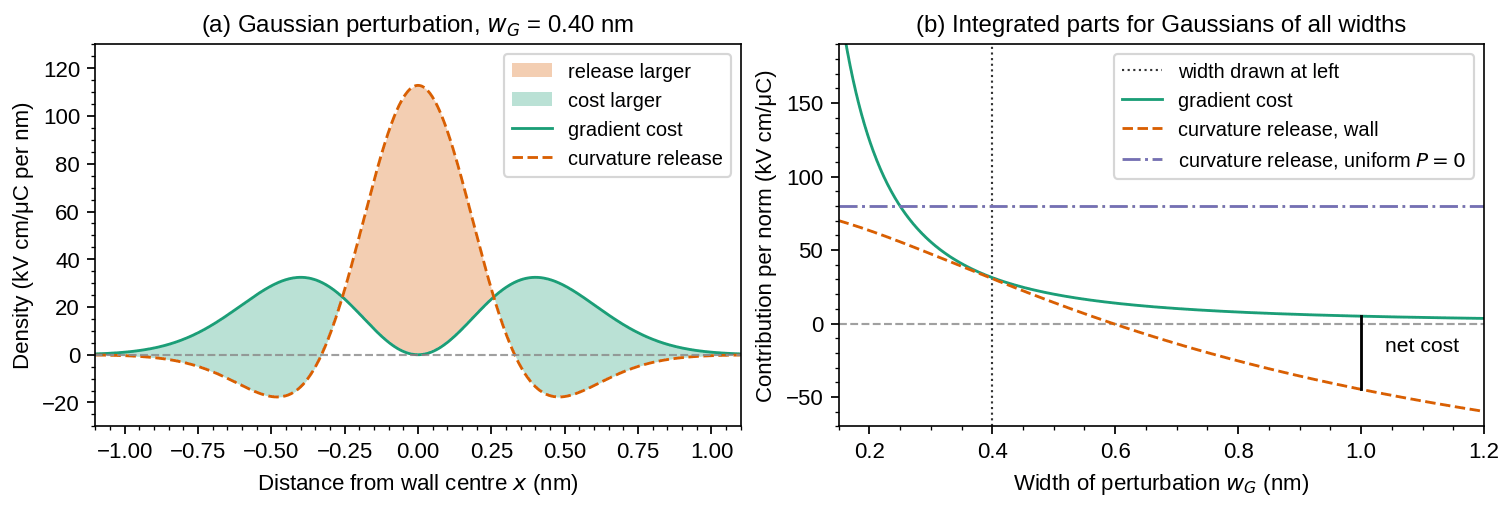

**Energy scales of wall perturbations.** In a continuum Landau–Ginzburg model, an Ising wall in a uniaxial ferroelectric has the profile $P_0=P_s\tanh(x/\xi)$, where $\pm P_s$ are the domain polarizations. Its stability against a small change $\eta(x)$ of the polarization depends on two terms: the gradient energy, which is always a cost, and the curvature $f''(P_0)$ of the double-well energy density, which releases energy near the wall centre and costs energy in the domains. The example uses round model parameters, $\xi=0.5$ nm, $f''(0)=-80$ kV cm/μC and gradient coefficient $g=10$ kV cm nm²/μC, with $\eta\propto e^{-x^2/2w_G^2}$. Contributions are given per $\int\eta^2dx$.

*Narrow perturbations.* The gradient cost is $g/(2w_G^2)$, whereas the release cannot exceed 80 kV cm/μC, the value for a uniform state with $P=0$ (dash-dotted line in panel b). To the left of the point where the solid curve meets this line, gradient energy would stabilize even the uniform state against such a perturbation. At $w_G=0.2$ nm it is already about twice the release available in the wall.

*Broad perturbations.* The gradient term becomes minor, and the curvature term changes sign. Where the dashed curve passes through zero, the negative curvature of the centre and the positive curvature of the domains cancel, and the height of the solid curve is the entire net cost. At 1.0 nm the net cost, marked by the black bar, is about 50 kV cm/μC, of which the gradient supplies only a tenth. The uniform state has no domains to reach into, so there the same perturbation would release about 75.

*Intermediate widths.* Near 0.4 nm neither term is negligible, yet their sum nearly is. Panel (a) shows how this comes about. The orange region, 113 tall at the centre and half as tall 0.16 nm to either side, has an area of about 35 kV cm/μC, the net release of the middle of the wall; the two teal regions together outweigh it by only 0.7. This Gaussian closely resembles $dP_0/dx\propto\text{sech}^2(x/\xi)$, a rigid shift of the wall, which costs nothing in the continuum. Every deformation orthogonal to the shift costs at least 120 kV cm/μC, so at most $0.7/120\approx0.6\%$ of the Gaussian's norm can be a change of shape.

*Lattice corrections.* A balance this fine is easily upset by discreteness. On planes 0.4 nm apart, with the other parameters unchanged, the lowest level moves from zero to about $+8$ kV cm/μC for a wall centred between planes and to $-7$ for one centred on a plane, which is therefore unstable. These shifts are small beside the cost of a 1.0 nm perturbation, but ten times the continuum remainder at 0.4 nm.